# Half the mass gone: at what temperature, and of how much?

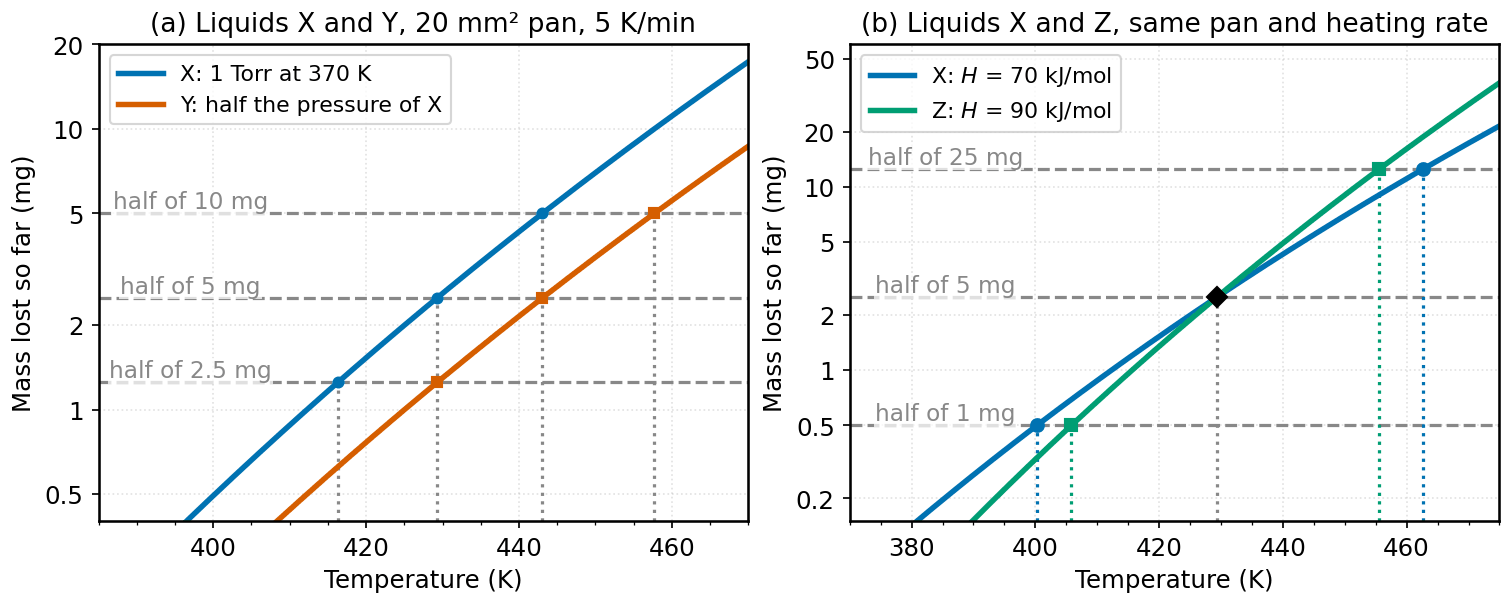

Many chemists read the temperature at which a liquid has lost half its mass in a thermogravimetric run as a measure of volatility: the lower it is, the higher the vapour pressure. The curves show what else that temperature contains. They are calculated for model liquids, with round values typical of hafnium precursors for vapour deposition.

## One curve for every filling

Vapour leaves the surface by diffusing through a layer of still gas. For dilute vapour, the mass flux is $g \propto Dp/T$, where $p$ is the vapour pressure and $D$ the diffusivity. The amount of liquid underneath does not appear. If the exposed area $A$ and the gas layer stay constant, a pan heated from $T_0$ at the rate $\beta$ has lost

$$m_{\rm lost}(T)=\frac{A}{\beta}\int_{T_0}^{T} g\,dT'.$$

The initial mass is missing here too. All pans of liquid X therefore follow the same blue curve until they run dry. The filling only decides how high the curve must climb to reach half loss, which is the job of the dashed lines.

In panel (a), Y has half the pressure of X at every temperature, so its integral is halved everywhere. On a logarithmic axis, that is a constant drop, exactly the spacing between neighbouring dashed lines. This is why a blue circle and an orange square share a dotted line at two of the temperatures: doubling the mass and halving the pressure have the same effect.

Now give X the 10 mg filling and Y the 2.5 mg filling, and follow their two markers down to the axis. The less volatile liquid reaches half loss first, by more than ten kelvin.

## Equal fillings do not settle it

Panel (b) compares X with Z, which has a larger enthalpy of vaporization $H$. Three temperature dependences shape each curve. The pressure supplies $e^{-H/RT}$, with $R$ the gas constant. The factor $D/T$ supplies $T^{0.75}$, since $D\propto T^{1.75}$. Integrating so steep a function adds roughly another $T^2$. Hence

$$\ln m_{\rm lost}\approx \text{const}-\frac{H}{RT}+2.75\,\ln T .$$

A larger $H$ makes the curve steeper, so two liquids matched at one point must separate on both sides of it. The match here is the black diamond: with 5 mg in the pan, X and Z have the same half-loss temperature. Compare the markers on the lowest dashed line with those on the highest, and the order of the two liquids reverses. Each comparison uses equal masses, the same pan and the same heating rate, yet the "more volatile" liquid depends on the filling chosen.

Even at the diamond, the vapour pressures differ. The curves have equal height there, but their slopes give the current rate of loss, and the green one is steeper. Z is evaporating faster at that moment, having evaporated more slowly earlier. Since X and Z have the same molar mass and diffusivity, the faster loss means a higher pressure. Equal half-loss temperatures record equal accumulated losses, not equal pressures.

The dependence on filling also carries information. Between the lowest and highest dashed lines, the lost mass grows by a factor of 25. The blue circles lie near $T_1=400$ K and $T_2=463$ K, so

$$\frac{H}{R}\approx\frac{\ln 25-2.75\ln(T_2/T_1)}{1/T_1-1/T_2}\approx\frac{3.22-0.40}{3.40\times10^{-4}\ \mathrm{K^{-1}}}\approx 8300\ \mathrm{K},$$

or $H\approx 69$ kJ/mol, close to the value in the legend. The green squares, read in the same way, return the enthalpy of Z. A single half-loss temperature mixes pressure, steepness and filling; two of them, taken at well-separated fillings of the same liquid, reveal the steepness.